Appendix A. The smallest safe tip radius of a wafer support pin

A wafer that lies on pins passes its whole weight through a few small contacts. The shear stress under each contact rises as the tip is made sharper, so a limit on the shear sets a lower bound on the tip radius. The bound is derived here for the smallest model that contains it: three pins, with one basis function for the pressure on each.

A.1 Premises

The wafer is a horizontal disc of radius R, thickness h and density ρ. With g the acceleration of gravity, its weight is W = ρgπR²h. Each pin ends in a sphere of radius r and touches the flat underside without friction or adhesion.

Wafer and pin are homogeneous, isotropic and linearly elastic. The wafer has Young's modulus E and Poisson ratio ν, with 0 ≤ ν ≤ 1/2, and the pin has Eₚ and νₚ. The contact modulus Eₛ is defined by

1/Eₛ = (1 − ν²)/E + (1 − νₚ²)/Eₚ.   (1)

The contact radius a is taken to be small compared with h, r, the width of the pin, and the distances to the other pins and to the wafer edge. Each body is then treated as a half-space and the tip as a paraboloid. Before loading, the gap at distance s from the pin axis is s²/(2r). The depth z is measured into the wafer, and tensile stress is positive. The temperature is uniform. Stresses from bending of the wafer are left out until Section A.8.

The shear τ at a point is half the difference between the largest and smallest principal stresses. It equals the largest value of m·σ·n over all pairs of perpendicular unit vectors m and n, where σ is the stress tensor. The wafer is assumed to remain elastic while τ stays below a limit τ_c that belongs to the temperature of the treatment. A tip is called safe when this holds throughout the contact field.

A.2 The three loads

Let the pins stand on a circle of radius b, in the directions of unit vectors k₁, k₂, k₃ spaced by the angle 2π/3. Let the wafer centre be displaced from the centre of that circle by a horizontal vector e, with |e| < b/2. The balance of forces and moments requires ΣFᵢ = W and ΣFᵢbkᵢ = We. Since Σkᵢ = 0 and Σkᵢ(kᵢ·e) = 3e/2, the solution is

Fᵢ = (W/3)(1 + 2kᵢ·e/b).   (2)

All three loads are positive, and statics fixes them without reference to the elastic constants. For a centred wafer each pin carries F = W/3.

A.3 One basis function for the pressure

Take the pressure to be zero for s > a and

p(s) = p₀√(1 − s²/a²)   (3)

for s ≤ a. The amplitude p₀ and the radius a are the two unknowns. Integration over the contact gives the load,

F = (2π/3)a²p₀.   (4)

By Boussinesq's solution for an isotropic half-space, a normal point force P depresses the surface at distance D by (1 − ν²)P/(πED). Both bodies feel the same pressure, so their displacements add up to P/(πEₛD).

To superpose these contributions at a surface point a distance s from the axis, use polar coordinates centred on that point. The area element D dD dφ cancels the factor 1/D, which leaves integrals of p along straight lines. A line at angle φ to the direction of the axis cuts the contact in a chord of half-length l, where l² = a² − s²sin²φ, and misses it if this expression is negative. Along the chord the pressure is (p₀/a)√(l² − t²), with t measured from the midpoint, and its integral is πp₀l²/(2a). The summed displacement is therefore

u(s) = [p₀/(2aEₛ)] ∫ max(a² − s²sin²φ, 0) dφ,   (5)

with φ running from 0 to π. For s ≤ a every line meets the contact, and

u(s) = πp₀(2a² − s²)/(4aEₛ).   (6)

If the bodies approach each other by δ, the gap under load is s²/(2r) + u(s) − δ. It must vanish for all s ≤ a. Equation (6) contains a constant and a term in s², so this requirement reduces to two conditions:

a = πp₀r/(2Eₛ),   δ = a²/r.   (7)

Inserting the first into (4) gives

p₀ = [6FEₛ²/(π³r²)]^(1/3),   a = [3Fr/(4Eₛ)]^(1/3).   (8)

For s > a, the integrand of (5) exceeds a² − s²sin²φ wherever the latter is negative. Hence u(s) lies above the parabola (6), and the gap is open. The single function (3) thus gives a compressive pressure where the bodies touch and a positive gap elsewhere. By the uniqueness theorem for frictionless contact in linear elasticity, it is the solution, known as the Hertz solution, and no second basis function is needed.

A.4 The shear below the contact

At depth z and distance D from a point force P, Boussinesq's solution gives the vertical stress −3Pz³/(2πD⁵) and the trace of the stress tensor −(1 + ν)Pz/(πD³). Sum these over rings of load 2πs p(s) ds for a point on the axis. With ζ = z/a and w = √(1 − s²/a²), one has D² = a²(1 + ζ² − w²), and

σ_z = −3p₀ζ³ ∫₀¹ w²(1 + ζ² − w²)^(−5/2) dw = −p₀/(1 + ζ²),   (9)

tr σ = −2(1 + ν)p₀ζ ∫₀¹ w²(1 + ζ² − w²)^(−3/2) dw = −2(1 + ν)p₀(1 − ζ arccot ζ).   (10)

By symmetry, the two horizontal principal stresses on the axis are equal, each being σ_s = (tr σ − σ_z)/2. Thus (σ_s − σ_z)/2 = p₀f(ζ), where

f(ζ) = 3/[4(1 + ζ²)] − ½(1 + ν)(1 − ζ arccot ζ).   (11)

The derivatives are

f′ = −3ζ/[2(1 + ζ²)²] + ½(1 + ν)[arccot ζ − ζ/(1 + ζ²)],

f″ = [(7 − 2ν)ζ² − (5 + 2ν)]/[2(1 + ζ²)³].

At the surface f = (1 − 2ν)/4 and f′ = (1 + ν)π/4. Both tend to zero at great depth. Because f″ changes sign once, f′ falls from its positive surface value through zero to a minimum, and then approaches zero from below. It follows that f is nowhere negative, so that τ = p₀f on the axis, and that f has a single maximum below the surface.

Setting f′ = 0 locates the maximum at ζ = ζₘ and gives its height c:

1 + ν = 3ζₘ/((1 + ζₘ²)[(1 + ζₘ²) arccot ζₘ − ζₘ]),   c = f(ζₘ).   (12)

These relations give c(ν) in closed form, with ζₘ as parameter. For the two Poisson ratios used below, we take from Hertz contact theory the result that the largest shear in the half-space lies on the axis. The largest shear in the wafer is then

τ_max = cp₀ = c[6FEₛ²/(π³r²)]^(1/3).   (13)

A.5 The bound on the radius

Since τ_max decreases as r increases, the condition τ_max < τ_c is equivalent to

r > r_min = √(6FEₛ²/π³) (c/τ_c)^(3/2).   (14)

At the bound the peak pressure is τ_c/c, and (4) gives the contact radius

a_c = √[3cF/(2πτ_c)].   (15)

This radius does not contain Eₛ. The load, the shear limit and c determine the area over which the load must be spread, and the contact modulus determines the curvature that produces this area: by (8), r_min = 4Eₛa_c³/(3F).

A.6 Silicon wafer on three quartz pins

Consider a centred wafer of diameter 300 mm and thickness 0.775 mm at 900 °C, with g = 9.81 m/s² and an assumed density of 2300 kg/m³. It weighs 1.24 N, and each pin carries F = 0.412 N.

The compiled elastic constants of silicon are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated). The model assumes that they apply at the temperature of the treatment. It replaces the cubic crystal by its isotropic Voigt average, with bulk and shear moduli

κ = (C₁₁ + 2C₁₂)/3,   G = (C₁₁ − C₁₂ + 3C₄₄)/5.

This gives E = 9κG/(3κ + G) = 166 GPa and ν = (3κ − 2G)/(6κ + 2G) = 0.218.

The pins are modelled as quartz glass with assumed values Eₚ = 70 GPa and νₚ = 0.17, so that Eₛ = 51.0 GPa. The shear limit is assumed to be τ_c = 20 MPa. The results below rest on these assumptions and are those of the model.

Equation (12) gives ζₘ = 0.454 and c = 0.329, and (14) gives

r_min = 30.4 mm.

At this radius the peak pressure is 60.7 MPa, the contact radius is 56.9 µm, and the approach is 107 nm. The shear reaches its limit 25.8 µm inside the wafer. The ratios that Section A.1 takes to be small are a_c/h = 0.073 and a_c/r_min = 0.0019. The table sets this case between two other assumed shear limits.

τ_c (MPa) | r_min (mm) | a_c (µm) | a_c/h
10 | 86.0 | 80.5 | 0.10
20 | 30.4 | 56.9 | 0.073
50 | 7.69 | 36.0 | 0.046

For a tip of radius 2 mm, (13) gives an elastic shear of 123 MPa, which is 6.1 times the limit of 20 MPa. That tip is unsafe in the model.

Equations (8) and (11) give the shear on the pin axis, τ = p₀f(z/a), which is plotted against depth for this tip and the three radii of the table, with F = 0.412 N, Eₛ = 51.0 GPa and ν = 0.218 held fixed. As the tip is made blunter, the maximum falls and moves deeper into the wafer. The curve for r = 30.4 mm just touches the limit of 20 MPa at a depth of 25.8 µm, while the two sharper tips exceed it and the blunter one stays below.

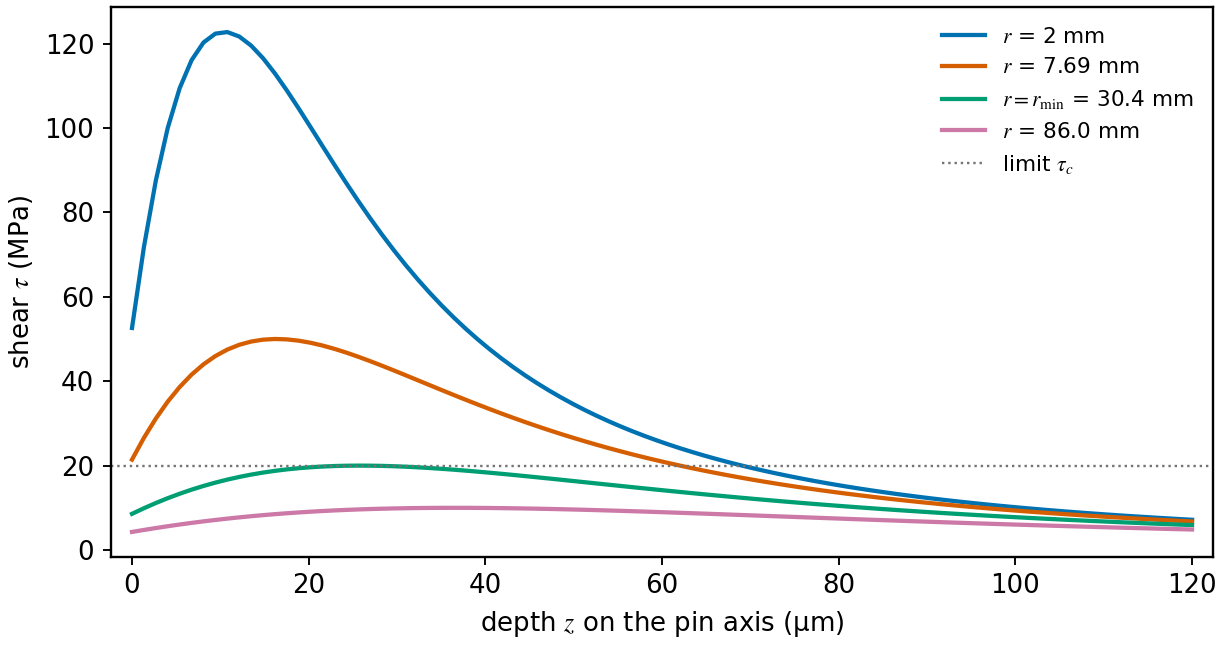

If the wafer is off centre, (2) shows that the largest load arises when e points at a pin. The bound for that pin grows by the factor √(1 + 2|e|/b), which is 1.05 for b = 100 mm and |e| = 5 mm.

A.7 Comparison with the general statement

The exponents in (14) follow from a similarity argument that needs neither isotropy nor the function (3). Take a solution for frictionless contact between two homogeneous, linearly elastic half-spaces with initial gap s²/(2r). Multiply all coordinates by λ and all displacements by μ. The result is again a solution, with stresses multiplied by μ/λ, load by μλ and tip radius by λ²/μ. The combination τ_max³r²/F is unchanged.

Next multiply all stiffnesses by a common factor at fixed displacements. Stresses, load and Eₛ all acquire that factor, where Eₛ is formed from (1) with averaged constants if the bodies are anisotropic. Hence τ_max³r²/(FEₛ²) is a pure number, fixed by the ratios of the elastic constants and the orientations of the bodies. Writing this number as 6c³/π³ reproduces (13). For N equally loaded pins, F = ρgπR²h/N, and the general bound is

r_min = (REₛ/π) √(6ρgh/N) (c/τ_c)^(3/2).   (16)

The model is the case N = 3 of this relation, and it adds two things. First, it derives the equality of the loads for a centred wafer. For N > 3 the three equations of statics do not fix the loads, and their equality is a premise. Under that premise r_min falls as 1/√N, so the tip of radius 2 mm would need N > 694 to meet the limit of 20 MPa.

Second, the model supplies c for an isotropic wafer. At ν = 0.3, (12) gives ζₘ = 0.48 and c = 0.31, and the bound reads

r_min = √(6FEₛ²/π³) (0.31/τ_c)^(3/2).   (17)

Because f′ vanishes at ζₘ, the variation of c with ν comes from the explicit ν in (11):

dc/dν = −½(1 − ζₘ arccot ζₘ).

This is negative, since arccot ζ < 1/ζ for ζ > 0. Equation (17) therefore gives too small a radius for a wafer whose Poisson ratio is below 0.3. With the load and contact modulus of Section A.6 it gives 27.8 mm in place of 30.4 mm, and under such a tip the shear would exceed τ_c by 6.2 %.

A.8 Slip systems and added stresses

Suppose that τ_c is instead a critical resolved shear stress for slip on {111} planes along ⟨110⟩ directions, and that the wafer has a (001) surface. On the pin axis the stress is a hydrostatic part plus a uniaxial part σ_z − σ_s along z. The hydrostatic part resolves no shear. For a plane normal n and a slip direction m, the resolved shear has magnitude 2τ|n_z m_z|.

All four planes have |n_z| = 1/√3. Eight of the twelve slip systems have |m_z| = 1/√2, and the other four have m_z = 0. The largest resolved shear on the axis is thus √(2/3) τ_max, while no resolved shear at any point exceeds τ_max. By (14), the threshold radius for slip lies between (2/3)^(3/4) r_min and r_min. For the model wafer this is the interval from 22.4 to 30.4 mm, so (14) is a sufficient condition for all twelve systems.

Finally, let bending or a temperature gradient add a stress field that leaves the contact pressure unchanged and whose shear is at most τ_b < τ_c. The shear is a maximum of expressions linear in σ, so the shear of a sum of two fields cannot exceed the sum of their shears. The total then stays below τ_c if

r > √(6FEₛ²/π³) [c/(τ_c − τ_b)]^(3/2).   (18)

For an assumed τ_b = 5 MPa, this sufficient radius for the model wafer is 46.8 mm.